\section*{The optimised effective potential and the gap in the random-phase approximation}

The energy of the random-phase approximation (RPA) depends on the Kohn--Sham potential and on the occupations of the orbitals. Its derivative with respect to the potential gives the equation of the optimised effective potential, and its derivatives with respect to the occupations give the fundamental gap. Both contain the $GW$ self-energy.

\subsection*{Premises and notation}

Electrons occupy a finite set of sites $j,k$, for instance the points of a spatial grid. The temperature is zero and $\hbar=1$. The one-body Hamiltonian $h=t+v_{\rm ext}$, with kinetic part $t$, and the pair interaction $U_{jk}$ are real symmetric matrices, and $U$ is positive definite. A local potential is a vector over the sites and acts on orbitals as a diagonal matrix. The independent variable is the spin-independent local potential $v_s$ in the Kohn--Sham Hamiltonian $h_s=t+v_s$. With the density $n$, the exchange-correlation potential is defined by $v_{xc}=v_s-v_{\rm ext}-Un$.

The real spin orbitals $\phi_p$ of $h_s$ have energies $\varepsilon_p$ and occupations $f_p$. They form a closed shell, with $i$ labelling occupied and $a$ empty orbitals. The highest occupied orbital (HOMO) is $H$, the lowest empty one is $L$, and $\varepsilon_H<\mu<\varepsilon_L$. The pair density is $\rho_{pq}(j)=\phi_p(j)\phi_q(j)$ for equal spins and zero otherwise. We write $(pq|p'q')=\rho_{pq}^TU\rho_{p'q'}$ and $\Delta_{pq}=\varepsilon_q-\varepsilon_p$. The Green's function $G_s(z)=(z-h_s)^{-1}$, the density matrix $\gamma$ and the self-energy refer to one spin. Frequency integrals run over the whole real line.

The response function and the screened interaction are
\begin{equation}
\chi_0(i\nu)=-\sum_{ia}\frac{2\Delta_{ia}}{\nu^2+\Delta_{ia}^2}\,\rho_{ia}\rho_{ia}^T,
\qquad W=(1-U\chi_0)^{-1}U=U+W_c .
\label{chi}
\end{equation}
The RPA energy is
\begin{equation}
E=\sum_pf_p\langle p|h|p\rangle+\tfrac12n^TUn+E_x+E_c,
\qquad E_x=-\tfrac12\sum_{pq}f_pf_q\,(pq|pq),
\label{energy}
\end{equation}
\begin{equation}
E_c=\int\frac{d\nu}{4\pi}\,{\rm Tr}\big[\ln(1-U\chi_0)+U\chi_0\big],
\label{ec}
\end{equation}
and $E_{xc}=E_x+E_c$. The $GW$ self-energy $\Sigma=\Sigma_x+\Sigma_c$ is
\begin{equation}
\Sigma_{x,jk}=-U_{jk}\gamma_{jk},\qquad
\Sigma_{c,jk}(z)=-\int\frac{d\nu}{2\pi}\,G_{s,jk}(z+i\nu)\,W_{c,jk}(i\nu)
\label{sigma}
\end{equation}
on the line ${\rm Re}\,z=\mu$, and is continued analytically from there.

\subsection*{Statement}

\textbf{Potential.} The energy is stationary in $v_s$ when the linearised Sham--Schl\"uter equation holds at every site:
\begin{equation}
\big[\chi_0(0)\,v_{xc}\big]_j=\Lambda_j\equiv2\int\frac{d\omega}{2\pi}\,\big[G_s\Sigma G_s\big]_{jj}(\mu+i\omega).
\label{lss}
\end{equation}
The factor of two is the spin sum. With time-ordered functions of real frequency, $\Lambda_j=-2i\int(d\omega/2\pi)\,[G_s\Sigma G_s]_{jj}(\omega)$.

\textbf{Gap.} For a fractional occupation of $H$ or $L$, use \eqref{energy} and \eqref{ec} with
\begin{equation}
\chi_0(i\nu)=-\sum_{pq}f_p(1-f_q)\,\frac{2(\Delta_{pq}+\eta)}{\nu^2+(\Delta_{pq}+\eta)^2}\,\rho_{pq}\rho_{pq}^T,
\label{frac}
\end{equation}
where $\eta>0$ keeps transitions within the partly filled level at a finite energy. Define the slopes $\mathcal E_H=\partial E/\partial f_H$ and $\mathcal E_L=\partial E/\partial f_L$ at the closed shell and at the stationary potential, taking the derivative first and $\eta\to0$ afterwards. Then
\begin{equation}
\mathcal E_p=\varepsilon_p+\langle p|\Sigma(\varepsilon_p)-v_{xc}|p\rangle,\qquad p=H,L.
\label{slope}
\end{equation}
The RPA ionisation energy is defined as $I_{\rm RPA}=-\mathcal E_H$, and the RPA fundamental gap as the jump of the slope, $E_g=\mathcal E_L-\mathcal E_H$. Hence
\begin{equation}
E_g=\varepsilon_L-\varepsilon_H+\langle L|\Sigma(\varepsilon_L)-v_{xc}|L\rangle-\langle H|\Sigma(\varepsilon_H)-v_{xc}|H\rangle .
\label{gap}
\end{equation}
This is the $G_0W_0$ gap with the renormalisation factor $Z$ set to 1. The additive constant in $v_s$ can be chosen so that $\varepsilon_H=-I_{\rm RPA}$.

Problems 1 to 6 prove these statements and determine what the order of the limits contributes. Problems 7 to 9 apply them to a model of the beryllium atom.

\subsection*{Problem 1. Poles of the screened interaction}

Let $\Delta$ be the diagonal matrix of the $\Delta_{ia}$, and let $R$ have the columns $\sqrt{2\Delta_{ia}}\,\rho_{ia}$. Let $Q=\Delta^2+R^TUR$ have eigenvalues $\Omega_m^2$ and orthonormal eigenvectors $X_m$. Show that
\begin{equation}
W_c(i\nu)=-\sum_m\frac{2\Omega_m}{\nu^2+\Omega_m^2}\,w_mw_m^T,\qquad w_m=\frac{URX_m}{\sqrt{2\Omega_m}},
\label{wpoles}
\end{equation}
\begin{equation}
E_c=\tfrac12\sum_m\Omega_m-\tfrac12\sum_{ia}\big[\Delta_{ia}+(ia|ia)\big].
\label{plasmon}
\end{equation}

\textbf{Solution.} The matrix $R^TUR$ is positive semidefinite, so the roots $\Omega_m$ can be taken real with $\Omega_m\ge\varepsilon_L-\varepsilon_H>0$. Equation \eqref{chi} reads $\chi_0=-R(\nu^2+\Delta^2)^{-1}R^T$ and $W^{-1}=U^{-1}-\chi_0$. Since $-\chi_0$ is positive semidefinite, $0<W\le U$ as quadratic forms. The Woodbury identity gives
\begin{equation}
W=U-UR\,(\nu^2+Q)^{-1}R^TU,
\end{equation}
and the spectral decomposition of $Q$ turns this into \eqref{wpoles}.

By Sylvester's determinant identity, $\det(1-U\chi_0)=\det(\nu^2+Q)/\det(\nu^2+\Delta^2)$. The integrals needed in \eqref{ec} are, for positive $x$ and $\Omega$,
\begin{equation}
\int\frac{d\nu}{4\pi}\,\frac{2x}{\nu^2+x^2}=\frac12,\qquad
\int\frac{d\nu}{4\pi}\,\ln\frac{\nu^2+\Omega^2}{\nu^2+x^2}=\frac{\Omega-x}{2}.
\label{ints}
\end{equation}
The second follows by integrating the first over its parameter from $x$ to $\Omega$. The logarithm in \eqref{ec} thus gives half the difference of $\sum\Omega_m$ and $\sum\Delta_{ia}$. The term ${\rm Tr}\,U\chi_0$ gives $-\frac12\sum(ia|ia)$, which completes \eqref{plasmon}.

\subsection*{Problem 2. Poles of the self-energy}

Show that
\begin{equation}
\langle p|\Sigma_c(z)|p'\rangle=\sum_{mq}(\rho_{pq}^Tw_m)(\rho_{p'q}^Tw_m)
\left[\frac{f_q}{z-\varepsilon_q+\Omega_m}+\frac{1-f_q}{z-\varepsilon_q-\Omega_m}\right],
\label{spoles}
\end{equation}
and that for $p=H$ or $L$
\begin{equation}
\langle p|\Sigma_c(\varepsilon_p)|p\rangle=\sum_{mq}(2f_q-1)\,\frac{(\rho_{pq}^Tw_m)^2}{|\Delta_{pq}|+\Omega_m}.
\label{onshell}
\end{equation}

\textbf{Solution.} Insert \eqref{wpoles} and the orbital expansion of $G_s$ into \eqref{sigma}. With $x=z-\varepsilon_q$, each term contains
\begin{equation}
\int\frac{d\nu}{2\pi}\,\frac{2\Omega}{\nu^2+\Omega^2}\,\frac1{x+i\nu}=\frac1{x+\Omega\,{\rm sgn}\,{\rm Re}\,x},
\label{conv}
\end{equation}
as is found by closing the contour in the half-plane that does not contain $\nu=ix$. On the line ${\rm Re}\,z=\mu$ the real part of $x$ is positive for occupied and negative for empty $q$. This gives \eqref{spoles}, a rational function that is its own continuation.

For $p=H$ or $L$, no occupied level lies above $\varepsilon_p$ and no empty level lies below it. At $z=\varepsilon_p$ the denominators are therefore $|\Delta_{pq}|+\Omega_m$ for occupied $q$ and $-(|\Delta_{pq}|+\Omega_m)$ for empty $q$. None vanishes, and \eqref{onshell} follows.

\subsection*{Problem 3. The self-energy as a derivative}

Show that a change of $v_s$ at fixed integer occupations changes $E_{xc}$, to first order, by
\begin{equation}
\delta E_{xc}=2\int\frac{d\omega}{2\pi}\,{\rm Tr}\big[\Sigma(z)\,\delta G_s(z)\big],\qquad z=\mu+i\omega .
\label{var}
\end{equation}

\textbf{Solution.} Differentiating under the trace in \eqref{ec} gives, for any change of $\chi_0$,
\begin{equation}
\delta E_c=-\int\frac{d\nu}{4\pi}\,{\rm Tr}\big[W_c\,\delta\chi_0\big].
\label{dec}
\end{equation}
By the residue theorem, the integral of $[(z-\varepsilon_p)(z+i\nu-\varepsilon_q)]^{-1}$ with the measure $d\omega/2\pi$ equals $(f_p-f_q)/(i\nu-\Delta_{pq})$. Adding the terms $pq=ia$ and $pq=ai$ reproduces \eqref{chi}, so that
\begin{equation}
\chi_{0,jk}(i\nu)=2\int\frac{d\omega}{2\pi}\,G_{s,jk}(z)\,G_{s,jk}(z+i\nu).
\label{bubble}
\end{equation}
The variations of the two factors contribute equally to \eqref{dec}: a shift of $\omega$ followed by $\nu\to-\nu$ maps one onto the other, and $W_c$ is even in $\nu$. Therefore
\begin{equation}
\delta E_c=-2\int\frac{d\omega}{2\pi}\int\frac{d\nu}{2\pi}\sum_{jk}\delta G_{s,jk}(z)\,G_{s,jk}(z+i\nu)\,W_{c,jk}(i\nu),
\end{equation}
which by \eqref{sigma} is the correlation part of \eqref{var}.

For the closed shell $E_x=-\sum_{jk}U_{jk}\gamma_{jk}^2$, so $\delta E_x=2\,{\rm Tr}[\Sigma_x\delta\gamma]$. The residues of $G_s$ to the left of $\mu$ add up to $\gamma$, and $\delta G_s$ decays as $\omega^{-2}$. Hence $\delta\gamma=\int(d\omega/2\pi)\,\delta G_s$, which supplies the exchange part.

\subsection*{Problem 4. The optimised potential}

Derive \eqref{lss} and its real-frequency form. Show that it leaves an additive constant in $v_{xc}$ free.

\textbf{Solution.} The resolvent changes by $\delta G_s=G_s\,\delta v_s\,G_s$. Equation \eqref{var} then gives $\delta E_{xc}=\Lambda^T\delta v_s$. The density changes by $\delta n_j=2\,\delta\gamma_{jj}$, which by \eqref{bubble} is $\delta n=\chi_0(0)\,\delta v_s$.

The one-body term of \eqref{energy} equals $\sum_pf_p\varepsilon_p-(v_s-v_{\rm ext})^Tn$. First-order perturbation theory changes the eigenvalue sum by $n^T\delta v_s$, so this term changes by $-(v_s-v_{\rm ext})^T\delta n$. The Hartree term adds $(Un)^T\delta n$, and the two together give $-v_{xc}^T\delta n$. Thus
\begin{equation}
\delta E=\big[\Lambda-\chi_0(0)\,v_{xc}\big]^T\delta v_s ,
\end{equation}
and stationarity for arbitrary $\delta v_s$ is \eqref{lss}. By \eqref{bubble} the condition can also be written
\begin{equation}
\int\frac{d\omega}{2\pi}\,\big[G_s(\Sigma-v_{xc})G_s\big]_{jj}(\mu+i\omega)=0 .
\end{equation}
The integrand is the first-order term of the Dyson equation $G=G_s+G_s(\Sigma-v_{xc})G$. Replacing $v_{xc}$ by $\Sigma$ therefore leaves the density unchanged to first order.

In the time-ordered functions, poles below $\mu$ lie just above the real axis and poles above $\mu$ just below it. A counterclockwise quarter turn of the real axis about $\mu$ crosses none of them, and the integrand decays as $\omega^{-2}$. The turn supplies a factor $i$, which converts $-i\int d\omega$ into the integral in \eqref{lss}.

Orthogonality gives $\sum_j\rho_{ia}(j)=0$, so $\chi_0(0)$ annihilates constants. A constant shift of $v_s$ leaves $E_{xc}$ unchanged, so $\sum_j\Lambda_j=0$. If the constants span the null space of $\chi_0(0)$, equation \eqref{lss} is thus solvable for given $G_s$ and fixes $v_{xc}$ up to a constant.

\subsection*{Problem 5. The slopes and the gap}

Prove \eqref{slope} and \eqref{gap}, relate them to $G_0W_0$, and fix the constant so that $\varepsilon_H=-I_{\rm RPA}$.

\textbf{Solution.} A change of $v_s$ proportional to the change of $f_p$ does not contribute to the slope, because $E$ is stationary in $v_s$. We may therefore differentiate at fixed orbitals and orbital energies. The one-body and Hartree terms give
\begin{equation}
\langle p|h+Un|p\rangle=\varepsilon_p-\langle p|v_{xc}|p\rangle ,
\label{onebody}
\end{equation}
and exchange gives $-\sum_qf_q(pq|pq)=\langle p|\Sigma_x|p\rangle$.

In \eqref{frac}, raising $f_p$ strengthens the transitions from $p$ to empty orbitals and weakens those from occupied orbitals to $p$. The term $q=p$ has the weight $f_p(1-f_p)$, with derivative $1-2f_p$, and follows the same sign rule. With $x_q=|\Delta_{pq}|+\eta$,
\begin{equation}
\frac{\partial\chi_0}{\partial f_p}=\sum_q(2f_q-1)\,\frac{2x_q}{\nu^2+x_q^2}\,\rho_{pq}\rho_{pq}^T .
\end{equation}
Insert this and \eqref{wpoles} into \eqref{dec}. The frequency integral is the real part of \eqref{conv}, so
\begin{equation}
\frac{\partial E_c}{\partial f_p}=\sum_{mq}(2f_q-1)\,\frac{(\rho_{pq}^Tw_m)^2}{x_q+\Omega_m}.
\end{equation}
As $\eta\to0$ this becomes \eqref{onshell}. The three contributions add up to \eqref{slope}, and the difference between $L$ and $H$ is \eqref{gap}.

The diagonal $G_0W_0$ quasiparticle equation is $\omega=\varepsilon_p+\langle p|\Sigma(\omega)-v_{xc}|p\rangle$. Linearised about $\varepsilon_p$, it has the solution
\begin{equation}
\omega=\varepsilon_p+Z_p\langle p|\Sigma(\varepsilon_p)-v_{xc}|p\rangle,\qquad
Z_p^{-1}=1-\langle p|\Sigma'(\varepsilon_p)|p\rangle .
\end{equation}
Setting $Z_p=1$ gives \eqref{slope}.

A constant added to $v_s$ and $\mu$ raises $\varepsilon_p$ and $v_{xc}$ equally. It leaves \eqref{onshell} unchanged, since that expression contains energy differences. The slopes and the gap are therefore independent of the constant. One choice of it gives
\begin{equation}
\langle H|\Sigma(\varepsilon_H)-v_{xc}|H\rangle=0,\qquad \varepsilon_H=-I_{\rm RPA}.
\label{gauge}
\end{equation}
The constant that gives $\varepsilon_L=\mathcal E_L$ differs from this one by $\Delta_{xc}=E_g-(\varepsilon_L-\varepsilon_H)$, the derivative discontinuity.

\subsection*{Problem 6. The order of the limits}

Let $H$ be non-degenerate within its spin, and keep $v_s$ fixed. Put $J=(HH|HH)$ and $W_H=\rho_{HH}^TW(0)\rho_{HH}$. Show that taking $\eta\to0$ before the derivative gives the slope $\mathcal E_H+\frac12W_H$.

\textbf{Solution.} Separate from \eqref{frac} the term $p=q=H$, of weight $y=f_H(1-f_H)$. The remaining transitions have finite energies at $\eta=0$, so their contribution does not depend on the order. Let $\widetilde W(\nu)$ be the interaction screened by them, taken between two densities $\rho_{HH}$. By the matrix determinant lemma, the separated term adds to $E_c$
\begin{equation}
\int\frac{d\nu}{4\pi}\left\{\ln\left[1+\frac{2\eta y\,\widetilde W(\nu)}{\nu^2+\eta^2}\right]-\frac{2\eta yJ}{\nu^2+\eta^2}\right\}.
\end{equation}
If we expand to first order in $y$ and then let $\eta\to0$, the Lorentzian tends to a delta function and the result is $\frac12y(W_H-J)$.

At fixed $y$, the inequality $0<\widetilde W\le J$ and \eqref{ints} confine the integral of the logarithm between zero and $\frac12(\sqrt{\eta^2+2\eta yJ}-\eta)$. It vanishes as $\eta\to0$, leaving $-\frac12yJ$. This is lower than the first result by $\frac12yW_H$. Since $\partial y/\partial f_H=-1$ at $f_H=1$, the slope is higher by $\frac12W_H$.

For a non-degenerate $L$ the derivative of the weight is $+1$, and the slope is lower by $\frac12W_L$, with $W_L$ defined like $W_H$. The two orders therefore give the same gap in any limit in which $(HH|HH)$ and $(LL|LL)$ tend to zero. Otherwise the order belongs to the definition of \eqref{gap}.

\subsection*{Problem 7. A model of the beryllium valence shell}

Two valence electrons move on five sites: an inner site $0$ and four outer sites at the corners of a tetrahedron. The core is absorbed into $h$. Every site has the energy $e_0$, the hopping element between the inner site and each outer site is $-b/2$, and $U_{jk}=V+u\,\delta_{jk}$. The energy $e_0$ and the positive energies $b$, $u$ and $V$ are assumed parameters. Let $v_s$ be lower on the inner site than on the outer ones by $d=2b\cot2\theta$, with $0<\theta<\pi/2$, and write $C=\cos\theta$, $S=\sin\theta$. Reduce \eqref{lss} to an equation for $\theta$ and find the two slopes.

\textbf{Solution.} Substitution into $h_s$ confirms the orbitals
\begin{equation}
\phi_H=\tfrac12(2C,S,S,S,S),\qquad \phi_A=\tfrac12(-2S,C,C,C,C),
\end{equation}
with energies $-b\cot\theta$ and $b\tan\theta$ relative to the outer potential. Between them, at zero, lies a threefold level $L,L',L''$ with the orbitals $\frac12(0,1,1,-1,-1)$, $\frac12(0,1,-1,1,-1)$ and $\frac12(0,1,-1,-1,1)$. The nodeless $H$ represents the valence $s$ orbital, and the threefold level represents the valence $p$ orbitals. The transitions $H\to A$ and $H\to L$ have
\begin{equation}
\begin{aligned}
\Delta_1&=\frac b{SC},& K_1&=(HA|HA)=\tfrac54uS^2C^2,\\
\Delta_2&=\frac{bC}S,& K_2&=(HL|HL)=\tfrac14uS^2 .
\end{aligned}
\end{equation}
The other integrals that enter the slopes are
\begin{equation}
\begin{gathered}
J=V+u\big(C^4+\tfrac14S^4\big),\qquad M=(HH|HA)=uSC\big(\tfrac14S^2-C^2\big),\\
B=(LL|HA)=(LA|HL)=\tfrac14uSC,\\
(LL'|HL'')=\tfrac14uS,\qquad (LL|HH)=V+K_2 .
\end{gathered}
\end{equation}

The four transition densities are mutually orthogonal and each sums to zero, so $Q$ splits into two-dimensional spin blocks. The spin-antisymmetric mode of a block has $\Omega=\Delta_m$ and $w=0$. The symmetric mode has $\Omega_m^2=\Delta_m^2+4\Delta_mK_m$ and $w_m=\sqrt{g_m}\,U\rho_m$, where $\rho_m$ is the transition density and $g_m=2\Delta_m/\Omega_m$. Equations \eqref{energy} and \eqref{plasmon} give
\begin{equation}
\begin{gathered}
E=2(e_0-2bSC)+J+E_c,\\
E_c=\tfrac12(\Omega_1-\Delta_1-2K_1)+\tfrac32(\Omega_2-\Delta_2-2K_2).
\end{gathered}
\label{emodel}
\end{equation}

The inner value of $v_{xc}$ exceeds the outer one by $\delta v=-d-2u(C^2-\frac14S^2)$, and the left side of \eqref{lss} at site $0$ is $-4S^2C^2\,\delta v/\Delta_1$. Let a prime on an energy denote $d/d\theta$. Since $d'=-b/(S^2C^2)$, the right side is $\Lambda_0=\partial E_{xc}/\partial v_{s,0}=S^2C^2E_{xc}'/b$. With $E_x=-J$ and $J'=4M$, equating the two sides gives
\begin{equation}
2b\cot2\theta+u\big(C^2-\tfrac14S^2\big)=\frac{E_c'(\theta)}{4SC}.
\label{oep}
\end{equation}
The four outer equations coincide by symmetry. They follow from the inner one because both sides of \eqref{lss} sum to zero over the sites. Of the roots of \eqref{oep} we take the one with the lowest $E$ and call it the stationary angle.

Equations \eqref{slope}, \eqref{onebody} and \eqref{onshell} give
\begin{equation}
\mathcal E_H=e_0-2bSC+J+\sigma_H,\qquad \mathcal E_L=e_0+2(LL|HH)-K_2+\sigma_L,
\label{smodel}
\end{equation}
with the correlation parts
\begin{equation}
\begin{aligned}
\sigma_H&=g_1\left[\frac{M^2}{\Omega_1}-\frac{K_1^2}{\Delta_1+\Omega_1}\right]-\frac{3g_2K_2^2}{\Delta_2+\Omega_2},\\
\sigma_L&=-\frac{g_1B^2}{\Omega_1}+g_2\left[\frac{K_2^2}{\Delta_2+\Omega_2}-\frac{B^2}{\Delta_1-\Delta_2+\Omega_2}-\frac{u^2S^2}{8\Omega_2}\right].
\end{aligned}
\label{cmodel}
\end{equation}
Dropping $E_c$ from \eqref{oep} and $\sigma_H$ from \eqref{smodel} defines the exchange approximation, with the ionisation energy $I_x=-\mathcal E_H$.

\subsection*{Problem 8. The ionisation energy of the model}

Find the ionisation energy $I$ as the difference between the one-electron and two-electron ground-state energies. Show that, up to terms of order $u^3$,
\begin{equation}
I_{\rm RPA}-I=I-I_x=\frac{31}{b}\left(\frac{u}{32}\right)^2 .
\label{weak}
\end{equation}

\textbf{Solution.} The one-electron ground state has the energy $e_0-b$. By the Perron--Frobenius theorem, the two-electron ground state is a nodeless singlet, invariant under permutations of the outer sites. Four symmetric configurations span such states: both electrons inside, one inside and one outside, both on one outer site, and both outside on different sites. In this basis the Hamiltonian is $2e_0+V$ plus
\begin{equation}
\begin{pmatrix}
u&-\sqrt2\,b&0&0\\
-\sqrt2\,b&0&-b/\sqrt2&-\sqrt{3/2}\,b\\
0&-b/\sqrt2&u&0\\
0&-\sqrt{3/2}\,b&0&0
\end{pmatrix}.
\label{ci}
\end{equation}
If $\lambda$ is the lowest eigenvalue of this matrix, $I=-e_0-V-b-\lambda$.

For $u\to0$ the stationary angle tends to $\pi/4$, which minimises $e_0-2bSC$. There $\Delta_1=2b$, $\Delta_2=b$, $K_1=5u/16$, $K_2=u/8$ and $M=-3u/16$. With these values define
\begin{equation}
P=\frac{M^2}{\Delta_1},\qquad D=\frac{K_1^2}{2\Delta_1}+\frac{3K_2^2}{2\Delta_2},\qquad I_1=b-e_0-V-\frac{5u}{16}.
\end{equation}
The unperturbed pair couples to the singlet excitation $H\to A$ with the element $\sqrt2M$. It couples to the double excitations into $A$ and into each of the three $L$ orbitals with $K_1$ and $K_2$. Second-order perturbation theory gives $I=I_1+2P+D$.

In \eqref{emodel} the stationary angle shifts by $-M/\Delta_1$ to first order. This raises $e_0-2bSC$ by $P$ and lowers $J$ by $4P$, so $I_x=I_1+3P$. The correlation energy moves the angle at order $u^2$. That changes $\mathcal E_H$ at order $u^3$, because $SC$ is stationary at $\pi/4$. Equation \eqref{cmodel} reduces to $\sigma_H=2P-2D$, so $I_{\rm RPA}=I_1+P+2D$. Both differences in \eqref{weak} equal $D-P$, and inserting the values gives the stated coefficient. At second order the RPA thus corrects $I_x$ by twice the required amount.

\subsection*{Problem 9. The HOMO against the ionisation energy}

Assume $b=5$ eV, $u=8$ eV and $V=7$ eV. Choose $e_0$ so that the beryllium model has the assumed ionisation energy $I=9.32$ eV. Compare its HOMO energy, in the convention \eqref{gauge}, with $-I$, and find its gap. All results are properties of the model.

\textbf{Solution.} The matrix \eqref{ci} has $\lambda=-8.329$ eV, which requires $e_0=-12.991$ eV. The root of \eqref{oep} with the lowest energy is $\theta=0.9221$. There $\Omega_1=14.29$ eV, $\Omega_2=5.80$ eV, $E_c=-1.164$ eV and $\delta v=-0.495$ eV. The left side of \eqref{lss} at the inner site is $0.0441$. Direct integration of the right side, with \eqref{spoles} and $\Sigma_x$, gives $\Lambda_0=0.0441$.

Equation \eqref{cmodel} gives $\sigma_H=-0.912$ eV and $\sigma_L=-1.118$ eV. The HOMO energies follow from \eqref{smodel}, each at its own stationary angle.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Exchange & RPA\\
\hline
$\theta$ & $0.8847$ & $0.9221$\\
$\varepsilon_L-\varepsilon_H$ (eV) & $4.09$ & $3.79$\\
$\varepsilon_H$ (eV) & $-8.89$ & $-9.84$\\
$-\varepsilon_H-I$ (eV) & $-0.43$ & $0.52$\\
\hline
\end{tabular}
\end{center}

The slope for adding an electron is $\mathcal E_L=1.16$ eV, so $E_g=11.01$ eV. Of this, $3.79$ eV is the Kohn--Sham gap, and the larger part, $\Delta_{xc}=7.22$ eV, is the derivative discontinuity.

By \eqref{wpoles}, $W_H=J-2g_1M^2/\Omega_1=8.74$ eV. The reversed order of limits in Problem 6 would therefore give an ionisation energy of $5.47$ eV, below both $I$ and $I_x$.

With the order that defines \eqref{gap}, the RPA HOMO corresponds to $I_{\rm RPA}=9.84$ eV against $I=9.32$ eV, while the exchange approximation gives $I_x=8.89$ eV. The ordering $I_x<I<I_{\rm RPA}$ is that of \eqref{weak}, whose second-order term is $0.39$ eV. All three ionisation energies contain $e_0$ and $V$ through the same additive term $-e_0-V$. The excess of $0.52$ eV of the RPA value is therefore set by $b$ and $u$ and is independent of the value assumed for $I$.

The error of the ionisation energy is plotted against $u$ at fixed $b=5$ eV for the RPA and the exchange approximation, each at its own stationary angle, together with the second-order terms of \eqref{weak}. For weak interaction the two errors are equal and opposite, and over the whole range the RPA overestimates $I$ while exchange underestimates it. At the assumed $u=8$ eV both errors exceed the second-order term in magnitude, that of the RPA by more.

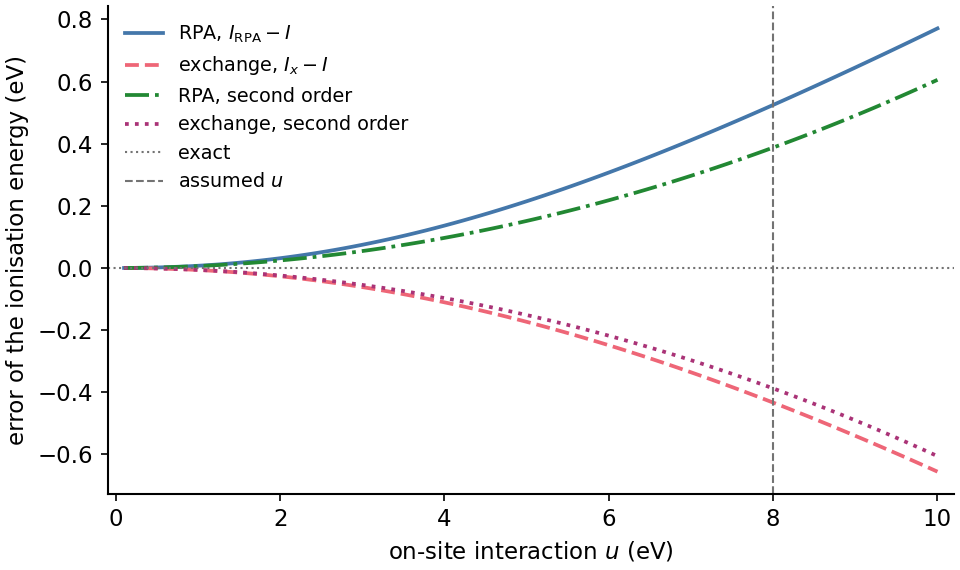

